# Nodal ring in a stack with two orbitals per layer

## Problem

A model semimetal consists of layers at $z=na$, each with two orbitals A and B. The in-plane wave vector, of magnitude $k_\parallel$, is conserved. Spin–orbit coupling and interactions are set to zero, and states are counted per spin. At each in-plane wave vector the orbitals form a chain $B_1,A_1,B_2,A_2,\dots$ with

$$H=\sum_n\Big(w\,|A_n\rangle\langle B_n|-t\,|A_n\rangle\langle B_{n+1}|+\text{h.c.}\Big),$$

$$w=t+\varepsilon,\qquad \varepsilon=\frac{\hbar^2(k_\parallel^2-k_0^2)}{2m},\qquad t=\frac{\hbar v}{a}.$$

Take $m,v>0$ and $\varepsilon_0\equiv\hbar^2k_0^2/2m<t$, so that $w>0$ for all $k_\parallel$.

Find (a) the band crossing, (b) the Berry phase of a loop linking it, (c) the bulk density of states, and (d) the zero-energy states of three sites and of a half-space. (e) Compare with the continuum Hamiltonian

$$H_c=\frac{\hbar^2(k_\parallel^2-k_0^2)}{2m}\,\sigma_x+\hbar vk_z\,\sigma_y .$$

Use the assumed model parameters $m/m_e$ = 0.5, $k_0$ = 1.5 nm⁻¹, $v$ = 3 × 10⁵ m/s and $a$ = 0.4 nm. Evaluate (b) and (c) at $E$ = 50 meV. All numerical results belong to this model.

## Solution

### (a) The ring

The parameters give $t$ = 494 meV and $\varepsilon_0$ = 171 meV, so $\varepsilon_0<t$ holds.

Insert $\psi_n=u\,e^{iqn}$ with $q=k_za$ and $-\pi<q\le\pi$. In the basis (A, B),

$$H(\mathbf k)=\begin{pmatrix}0&w-te^{iq}\\ w-te^{-iq}&0\end{pmatrix}=d_x\sigma_x+d_y\sigma_y,$$

$$d_x=\varepsilon+t(1-\cos q),\qquad d_y=t\sin q .$$

The energies are $\pm|d|$, with

$$|d|^2=w^2+t^2-2wt\cos q=\varepsilon^2+4wt\sin^2(q/2).$$

Since $w>0$, a crossing requires both $\varepsilon=0$ and $q=0$. **The bands touch on the ring $k_\parallel=k_0$, $k_z=0$.**

### (b) Berry phase from three states

Write $d_x+id_y=|d|e^{i\varphi}$. The lower-band state is

$$|u\rangle=\frac1{\sqrt2}\begin{pmatrix}1\\-e^{i\varphi}\end{pmatrix}.$$

With the convention $\gamma=i\oint\langle u|\mathrm du\rangle$, defined modulo $2\pi$,

$$\gamma=-\frac12\oint \mathrm d\varphi .$$

Fix the direction of the in-plane wave vector and follow the contour $|d|=E$, with $0<E<\varepsilon_0$. On it $|\varepsilon|\le E$, so $k_\parallel$ is real and positive. Also $\cos q>0$, since otherwise $|d|$ would exceed $t$. The contour is therefore

$$\sin q=\frac Et\sin\varphi,\qquad \varepsilon=E\cos\varphi-t(1-\cos q).$$

It crosses the plane $k_z=0$ at $\varepsilon=+E$, outside the ring, and at $\varepsilon=-E$, inside it. It thus links the ring once. Along it $\varphi$ advances by $2\pi$, giving

$$\boxed{\gamma=-\pi\equiv\pi\pmod{2\pi}}$$

Three states suffice to obtain this phase. Define the discrete Berry phase as $-\arg W$, where

$$W=\langle u_1|u_2\rangle\langle u_2|u_3\rangle\langle u_3|u_1\rangle .$$

Each state enters once as a bra and once as a ket, so $W$ is independent of the phases chosen for the states. A step $\Delta$ in $\varphi$ contributes the overlap

$$\tfrac12(1+e^{i\Delta})=e^{i\Delta/2}\cos(\Delta/2).$$

For $\varphi=0,\ 2\pi/3,\ 4\pi/3$,

$$W=\left(\tfrac12e^{i\pi/3}\right)^3=-\tfrac18 ,$$

and the phase is again $\pi$. At the given energy the first point has $k_\parallel$ = 1.70 nm⁻¹ and $k_z=0$. The other two have $k_\parallel$ = 1.38 nm⁻¹ and $k_z$ = ±0.220 nm⁻¹.

The winding number of $\varphi$ is an integer and cannot change under a continuous deformation that avoids the ring. Every loop so deformable into this contour has $\gamma=\pi$, and every loop that can be shrunk to a point without meeting the ring has $\gamma=0$.

### (c) Density of states

After integration over the in-plane angle, the number of states per volume in one band is

$$\frac{\mathrm d^3k}{(2\pi)^3}\;\to\;\frac{m\,\mathrm d\varepsilon}{2\pi\hbar^2}\,\frac{\mathrm dq}{2\pi a}.$$

At fixed $q$, the states with $|d|<E$ fill an interval of $\varepsilon$ of length $2\sqrt{E^2-t^2\sin^2q}$. For $E<\varepsilon_0$ this interval lies within the allowed range $\varepsilon\ge-\varepsilon_0$. The upper band then holds

$$\mathcal N(E)=\frac{m}{2\pi^2\hbar^2a}\int_{-q_0}^{q_0}\sqrt{E^2-t^2\sin^2q}\;\mathrm dq$$

states per volume below $E$, where $q_0=\arcsin(E/t)$.

Differentiate with respect to $E$. The limits contribute nothing, because the integrand vanishes there. Substitute $t\sin q=E\sin\theta$, use $ta=\hbar v$, and extend the result to negative energies by the symmetry of the spectrum:

$$\boxed{g_a(E)=\frac{m|E|}{\pi^2\hbar^3v}\,K\!\left(\frac{E^2}{t^2}\right),\qquad |E|<\varepsilon_0}$$

Here

$$K(\mu)=\int_0^{\pi/2}\frac{\mathrm d\theta}{\sqrt{1-\mu\sin^2\theta}}$$

is the complete elliptic integral of the first kind. At the given energy, $g_a$ = 2.651 × 10²⁰ eV⁻¹ cm⁻³.

### (d) Three sites, then the half-space

The pair $B_1,A_1$ has levels $\pm w$, neither of which is zero. Adding $B_2$ gives, in the basis $(B_1,A_1,B_2)$,

$$H_3=\begin{pmatrix}0&w&0\\ w&0&-t\\ 0&-t&0\end{pmatrix},\qquad \det(E-H_3)=E\,(E^2-w^2-t^2).$$

The levels are $\pm\sqrt{w^2+t^2}$ and $0$. The zero level is independent of $k_\parallel$ and so forms a flat band. Its state is

$$|\psi_0\rangle=\frac{|B_1\rangle+r|B_2\rangle}{\sqrt{1+r^2}},\qquad r=\frac wt=1+\frac{\varepsilon}{t}.$$

The weight on $B_1$ is $P=1/(1+r^2)$. It exceeds $1/2$ inside the ring, equals $1/2$ on it, and is below $1/2$ outside. The flat band moves from one face of the stack to the other as $k_\parallel$ passes $k_0$.

Now continue the chain indefinitely beyond $B_2$, with amplitudes $\alpha_n$ on $A_n$ and $\beta_n$ on $B_n$. At zero energy the equations separate:

$$w\beta_n-t\beta_{n+1}=0,\qquad w\alpha_n-t\alpha_{n-1}=0,\qquad \alpha_0=0 .$$

The last condition expresses the absence of $A_0$ and forces all $\alpha_n$ to vanish. The first equation repeats the three-site ratio $r$ from layer to layer. The solution is normalisable for $r<1$ and not for $r\ge1$, so the surface band fills the disc $k_\parallel<k_0$:

$$\boxed{\beta_n=\sqrt{1-r^2}\;e^{-\kappa_a(n-1)a},\qquad \kappa_a=-\frac1a\ln\!\left(1+\frac{\varepsilon}{t}\right)}$$

This is the drumhead state, and $\kappa_a$ is the decay constant of its amplitude. There is one such state for each in-plane wave vector in the disc. The number per area, for one surface and one spin, is

$$\boxed{n_s=\frac{\pi k_0^2}{(2\pi)^2}=\frac{k_0^2}{4\pi}}$$

which gives $n_s$ = 1.79 × 10¹³ cm⁻².

The same disc follows from the bulk states. As $q$ crosses the Brillouin zone at fixed $k_\parallel$, the number $d_x+id_y=w-te^{-iq}$ traces a circle of radius $t$ about $w$. This circle encloses the origin when $w<t$. The Berry phase across the zone is thus $\pi$ inside the ring, where the surface state exists, and $0$ outside.

The termination is a premise of this result. If $B_1$ is removed, the condition becomes $\beta_1=0$, and the solution $\alpha_n\propto r^{-n}$ is normalisable for $k_\parallel>k_0$ instead.

### (e) Comparison with the continuum

As $a\to0$ at fixed $v$ and $k_z$, $d_x\to\varepsilon$ and $d_y\to\hbar vk_z$, so $H(\mathbf k)\to H_c$.

**Berry phase.** The contour $|d|=E$ becomes a circle about the origin of the $(\varepsilon,\hbar vk_z)$ plane. It winds once, and $\gamma=\pi$ as on the lattice.

**Density of states.** For $E<\varepsilon_0$ the whole circle, of area $\pi E^2$, lies in the allowed range. Hence $\mathcal N=mE^2/(4\pi\hbar^3v)$ and

$$g(E)=\frac{m|E|}{2\pi\hbar^3v},\qquad \frac{g_a}{g}=\frac2\pi K\!\left(\frac{E^2}{t^2}\right)=1+\frac{E^2}{4t^2}+\dots$$

At the given energy, $g$ = 2.644 × 10²⁰ eV⁻¹ cm⁻³ and $g_a/g$ = 1.0026.

**Surface state.** On $z>0$, the termination at $B_1$ becomes $\psi_A(0)=0$. With $k_z\to-i\partial_z$, the zero-energy equation for the other component is $(\varepsilon-\hbar v\,\partial_z)\psi_B=0$. Thus $\psi_B\propto e^{-\kappa z}$, with

$$\kappa=-\frac{\varepsilon}{\hbar v}=\frac{\hbar(k_0^2-k_\parallel^2)}{2mv},\qquad \frac{\kappa_a}{\kappa}=-\frac{\ln(1-\kappa a)}{\kappa a}=1+\frac{\kappa a}{2}+\dots$$

The constant $\kappa$ is positive on the same disc $k_\parallel<k_0$, so again $n_s=k_0^2/4\pi$.

| $k_\parallel/k_0$ | $r$ | $P$ (three sites) | $\kappa_a$ (nm⁻¹) | $\kappa$ (nm⁻¹) |
|---|---|---|---|---|
| 0 | 0.653 | 0.701 | 1.07 | 0.868 |
| 1/2 | 0.740 | 0.646 | 0.754 | 0.651 |
| 9/10 | 0.934 | 0.534 | 0.171 | 0.165 |
| 1 | 1 | 1/2 | 0 | 0 |
| 5/4 | 1.20 | 0.412 | no bound state | no bound state |

The ratio $\kappa_a/\kappa$ falls from 1.23 at the centre of the disc to 1.03 at $k_\parallel=9k_0/10$. It tends to 1 at the ring, where the decay length diverges.

The in-plane wave vector $k_\parallel$ runs from the centre of the disc to the ring in the plot of the two decay constants, with $m/m_e$ = 0.5, $k_0$ = 1.5 nm⁻¹, $v$ = 3 × 10⁵ m/s and $a$ = 0.4 nm held fixed. The lattice curve $\kappa_a$ lies above the continuum parabola $\kappa$, and the gap is widest at the centre, where the state is most tightly bound. Towards the ring the state spreads over many layers, and the two curves merge as they fall to zero.

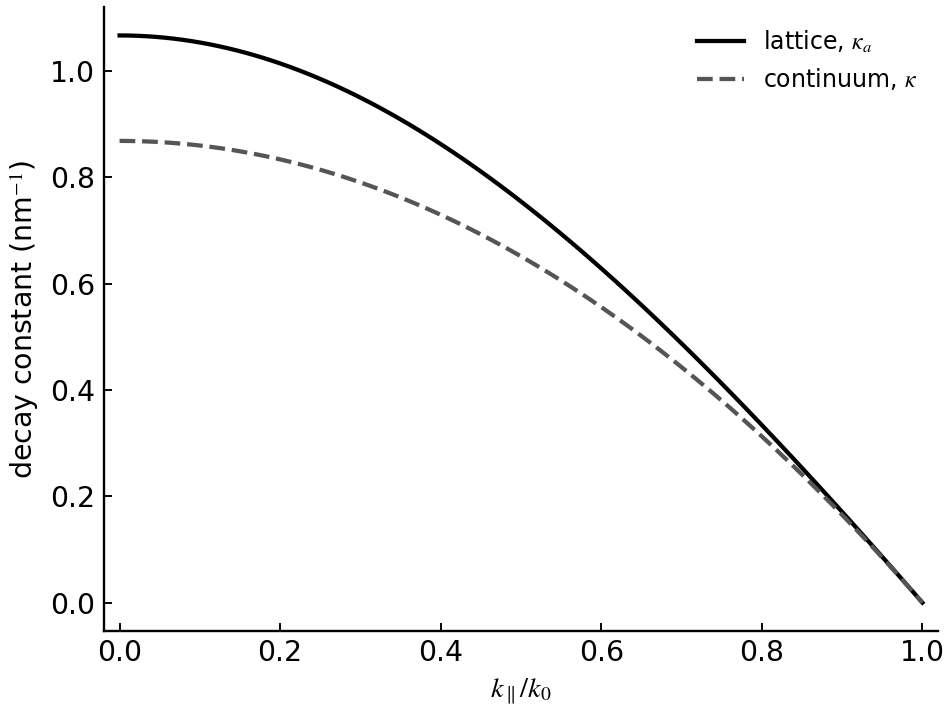

The Berry phase, the flatness of the surface band and its number of states agree with the continuum values for every layer spacing with $\varepsilon_0<t$. The density of states and the decay constant approach theirs with leading relative corrections $E^2/4t^2$ and $\kappa a/2$.